# Logistic autocatalysis in a closed HF cell

**Claim.** Water catalyses the etching of SiO$_2$ by HF and is also its product. In a sealed cell with the rate law $\dot w=k\,w\,h$, the water pressure follows

$$
w(t)=\frac{W}{1+\dfrac{h_0}{2w_0}\,e^{-2Wkt}},\qquad W=w_0+\frac{h_0}{2}.
$$

If $h_0>2w_0$, the etch rate passes through a maximum at

$$
t^*=\frac{\ln\!\big(h_0/(2w_0)\big)}{2Wk}.
$$

## 1. Conventions and premises

A pulse of HF and water vapour enters a cell of volume $V$ that holds a planar thermal oxide of exposed area $A$. The cell is sealed at $t=0$.

Notation:

- $w(t)$, $h(t)$, $s(t)$: partial pressures of H$_2$O, HF and SiF$_4$.
- $w_0>0$, $h_0>0$: values at $t=0$; $s(0)=0$.
- $n$: number of SiO$_2$ formula units per volume of oxide.
- $k_B$: Boltzmann constant; $k$ without index: rate constant, in pressure$^{-1}$ time$^{-1}$.
- A dot denotes $d/dt$.

Premises:

1. The gas is ideal, well mixed and at constant temperature $T$.
2. The one reaction turns one SiO$_2$ unit and four HF molecules into one SiF$_4$ molecule and two H$_2$O molecules, without a reverse step.
3. All HF, H$_2$O and SiF$_4$ is in the gas. Walls and surfaces hold no inventory, and nothing leaks in or out.
4. The number of SiO$_2$ units removed per area and time is $J=\kappa\,w\,h$, with constant $\kappa>0$.
5. The area $A$ stays constant and the oxide is not used up.

## 2. From the surface rate to $k$

Each SiO$_2$ unit removed releases two water molecules. The number of water molecules in the gas is $wV/(k_BT)$, so

$$
\frac{V}{k_BT}\,\dot w=2AJ=2\kappa A\,w\,h .
$$

Hence

$$
\dot w=k\,w\,h,\qquad k=\frac{2Ak_BT\,\kappa}{V}. \tag{1}
$$

By premises 1, 4 and 5, $k$ is constant. It refers to the production of water; the loss of HF has a different prefactor, which follows from the stoichiometry.

## 3. Stoichiometric balance

Let $\xi$ be the number of SiO$_2$ units removed since $t=0$, and let $x=\xi k_BT/V$ be the same number expressed as a pressure. The reaction gives

$$
w=w_0+2x,\qquad h=h_0-4x,\qquad s=x .
$$

Eliminate $x$ from the first two relations:

$$
w+\frac h2=W,\qquad W=w_0+\frac{h_0}{2}. \tag{2}
$$

Thus $h=2(W-w)$. The pressure $W$ is the water pressure at which all HF has been consumed. Since $h_0>0$, $W>w_0$.

Insert this into (1):

$$
\dot w=2k\,w\,(W-w). \tag{3}
$$

This is the logistic equation. Its prefactor is twice $k$ because two HF molecules are consumed per water molecule produced.

## 4. Bounds on the solution

The right side of (3) is a polynomial in $w$, so the solution through a given initial value is unique. The constants $w=0$ and $w=W$ are themselves solutions. A solution that starts between them cannot touch either one in finite time. Since $0<w_0<W$,

$$
0<w(t)<W\quad\text{for all } t\ge 0 .
$$

Two consequences:

- By (3), $\dot w>0$: the water pressure rises strictly.
- Division by $w$ and by $W-w$ is permitted below.

If $w_0=0$, the unique solution is $w=0$ and no oxide is removed. The rate law needs initial water to start.

## 5. Integration

Use the ratio

$$
u=\frac{W-w}{w}=\frac{h}{2w}.
$$

Since $u=W/w-1$, equation (3) gives

$$
\dot u=-\frac{W}{w^2}\,\dot w=-\frac{W}{w^2}\,2k\,w\,(W-w)=-2Wk\,u .
$$

The ratio therefore decays exponentially:

$$
u(t)=B\,e^{-\lambda t},\qquad B=\frac{h_0}{2w_0},\qquad \lambda=2Wk=k(h_0+2w_0). \tag{4}
$$

From $w=W/(1+u)$ and $h=2uw$,

$$
w(t)=\frac{W}{1+B\,e^{-\lambda t}},\qquad
h(t)=\frac{2BW\,e^{-\lambda t}}{1+B\,e^{-\lambda t}}. \tag{5}
$$

Check at $t=0$: the definitions give $W=w_0(1+B)$, so $w(0)=w_0$ and $h(0)=2Bw_0=h_0$. For $t\to\infty$, $w\to W$ and $h\to0$.

The constant $\lambda$ belongs to the ratio $h/(2w)$. The separate pressures have changing logarithmic rates:

$$
\frac{\dot w}{w}=k\,h,\qquad \frac{\dot h}{h}=-\frac{2\dot w}{h}=-2k\,w .
$$

Water starts to grow at the relative rate $kh_0$, which is smaller than $\lambda$. The relative decay rate of HF rises from $2kw_0$ towards $2Wk=\lambda$.

## 6. The rate maximum

Differentiate (3):

$$
\ddot w=2k\,(W-2w)\,\dot w .
$$

Since $\dot w>0$, the sign of $\ddot w$ is that of $W-2w$. The rate rises while $w<W/2$ and falls once $w>W/2$. Because $w$ increases strictly from $w_0$ towards $W$, there are two cases.

**Case $h_0>2w_0$.** Then $w_0<W/2$, and $w$ crosses $W/2$ once, at some $t^*>0$. There $u=1$, so (4) gives $Be^{-\lambda t^*}=1$ and

$$
t^*=\frac{\ln B}{\lambda}=\frac{\ln\!\big(h_0/(2w_0)\big)}{2Wk}. \tag{6}
$$

**Case $h_0\le 2w_0$.** Then $w_0\ge W/2$. The rate is largest at $t=0$ and falls from there on.

At an interior maximum $w=W/2$ and $h=W$, hence

$$
\dot w_{\max}=\frac{kW^2}{2}. \tag{7}
$$

The initial rate is $kw_0h_0=2kBw_0^2$. With $W=w_0(1+B)$, the acceleration factor is

$$
\frac{\dot w_{\max}}{\dot w(0)}=\frac{(1+B)^2}{4B}. \tag{8}
$$

At fixed $h_0$ and $k$, a larger $w_0$ brings the maximum forward: for $h_0>2w_0$ the positive numerator of (6) falls and its denominator rises. For $w_0\to0$ the numerator diverges while $\lambda\to kh_0$, so the delay grows without bound, logarithmically in $1/w_0$.

## 7. Shape of the pulse

Take $B>1$ and replace $B$ by $e^{\lambda t^*}$ in (5). From $1/(1+e^{-y})=\tfrac12[1+\tanh(y/2)]$ with $y=\lambda(t-t^*)$,

$$
w=\frac W2\left[1+\tanh\frac{\lambda(t-t^*)}{2}\right],\qquad
\dot w=\frac{kW^2}{2}\,\operatorname{sech}^2\frac{\lambda(t-t^*)}{2}. \tag{9}
$$

The second form follows by differentiation with $\lambda=2Wk$. The rate is symmetric in time about $t^*$, as far as the mirrored time is not before the start.

Half the maximum rate requires $\cosh^2[\lambda(t-t^*)/2]=2$, thus $\lambda|t-t^*|/2=\ln(1+\sqrt2)$. The full width at half maximum is

$$
\Delta t=\frac{4\ln(1+\sqrt2)}{\lambda}. \tag{10}
$$

Both half-maximum points lie at $t\ge0$ if $t^*\ge\Delta t/2$, which means $B\ge(1+\sqrt2)^2=3+2\sqrt2$.

## 8. Etched depth, HF use and total pressure

**Depth.** The number of SiO$_2$ units removed is $\xi=xV/(k_BT)$ with $x=(w-w_0)/2$. Division by $nA$ gives the depth

$$
d(t)=G\,[w(t)-w_0],\qquad G=\frac{V}{2n\,k_BT\,A}. \tag{11}
$$

The etch speed $\dot d=G\dot w$ has its maximum at the same $t^*$. For complete use of HF, $w-w_0\to h_0/2$, so

$$
d_\infty=\frac{V\,h_0}{4n\,k_BT\,A}. \tag{12}
$$

The oxide is not used up if its initial thickness exceeds $d_\infty$. The final depth depends on neither $k$ nor $w_0$; these set the time course.

From (1) and (11), $Gk=\kappa/n$. At fixed $T$, $h_0$ and $w_0$, a larger $V/A$ therefore slows the time course and deepens the etch in the same proportion, while the peak etch speed stays unchanged.

**Time to use a fraction $f$ of the HF.** For $0\le f<1$, put $h=(1-f)h_0$. By (2), $w=w_0+fh_0/2=w_0(1+fB)$. Hence

$$
u=\frac{h}{2w}=\frac{(1-f)B}{1+fB}.
$$

Set this equal to $Be^{-\lambda t}$:

$$
t_f=\frac1\lambda\ln\frac{1+fB}{1-f}. \tag{13}
$$

At an interior rate maximum $w=W/2$, so the fraction used is

$$
f^*=\frac{W/2-w_0}{h_0/2}=\frac12\left(1-\frac1B\right)<\frac12 .
$$

The maximum comes before half of the HF is consumed. Insertion of $f^*$ into (13) returns $t^*=\ln B/\lambda$.

**Total pressure.** Four gas molecules are replaced by three. With $x=(w-w_0)/2$,

$$
p=w+h+s=w_0+h_0-x=p_0-\frac{w-w_0}{2},\qquad p_0=w_0+h_0. \tag{14}
$$

Thus $\dot p=-\dot w/2$: the total pressure falls most steeply at $t^*$. Its final value is $p_0-h_0/4$.

## 9. Numerical illustration: sealed pulse over thermal oxide

Given conditions:

- $T=$ 300 K, $h_0=$ 100 Pa, $w_0=$ 1 Pa.
- $V=$ 1000 cm$^3$, $A=$ 300 cm$^2$, initial oxide thickness 100 nm.

Assumed model parameters:

- $k=$ 0.001 Pa$^{-1}$ s$^{-1}$.
- $n=$ 2.2 × 10²² cm$^{-3}$.

The times and depths below are results of this model.

**Constants.** The balance gives $W=$ 51 Pa and $B=$ 50. Since $B>1$, there is an interior maximum. The ratio $h/(2w)$ decays with $\lambda=$ 0.102 s$^{-1}$.

**Maximum.** Equation (6) gives $t^*=$ 38.4 s. By (8), the rate there is 13.0 times the initial rate. The full width at half maximum is $\Delta t=$ 34.6 s, and both half-maximum points lie after the start because $B>3+2\sqrt2$.

Three initial water pressures, $w_0=$ 0.1, 1 and 10 Pa, are compared by their rates $\dot w(t)$ at fixed $h_0=$ 100 Pa and $k=$ 0.001 Pa$^{-1}$ s$^{-1}$. With less water at the start, the maximum comes later and is lower, though its height changes much less than $w_0$ does.

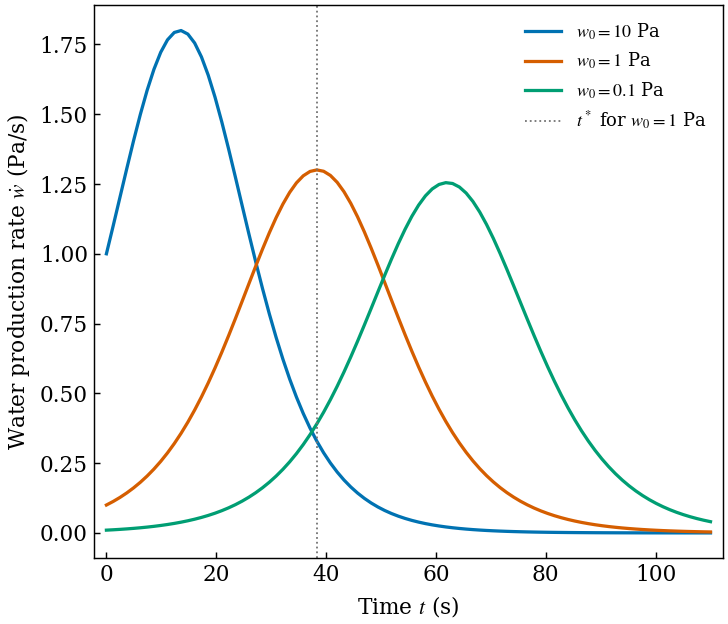

**Depth.** Equation (11) gives $G=$ 0.183 nm/Pa, and (12) gives $d_\infty=$ 9.15 nm. This is less than the initial thickness, so the oxide is not used up.

The last row of the table is for a used HF fraction $f=$ 0.9, with the time from (13).

| Stage | $t$ (s) | $w$ (Pa) | $h$ (Pa) | $\dot w$ (Pa/s) | $d$ (nm) |
|---|---|---|---|---|---|
| Start | 0 | 1 | 100 | 0.100 | 0 |
| Rate maximum | 38.4 | 25.5 | 51 | 1.30 | 4.48 |
| Fraction $f$ used | 60.1 | 46 | 10 | 0.460 | 8.23 |

At the maximum the etch speed is 0.238 nm/s and the used HF fraction is $f^*=$ 0.490. The total pressure falls from 101 Pa towards 76 Pa, with its steepest slope, −0.650 Pa/s, at $t^*=$ 38.4 s.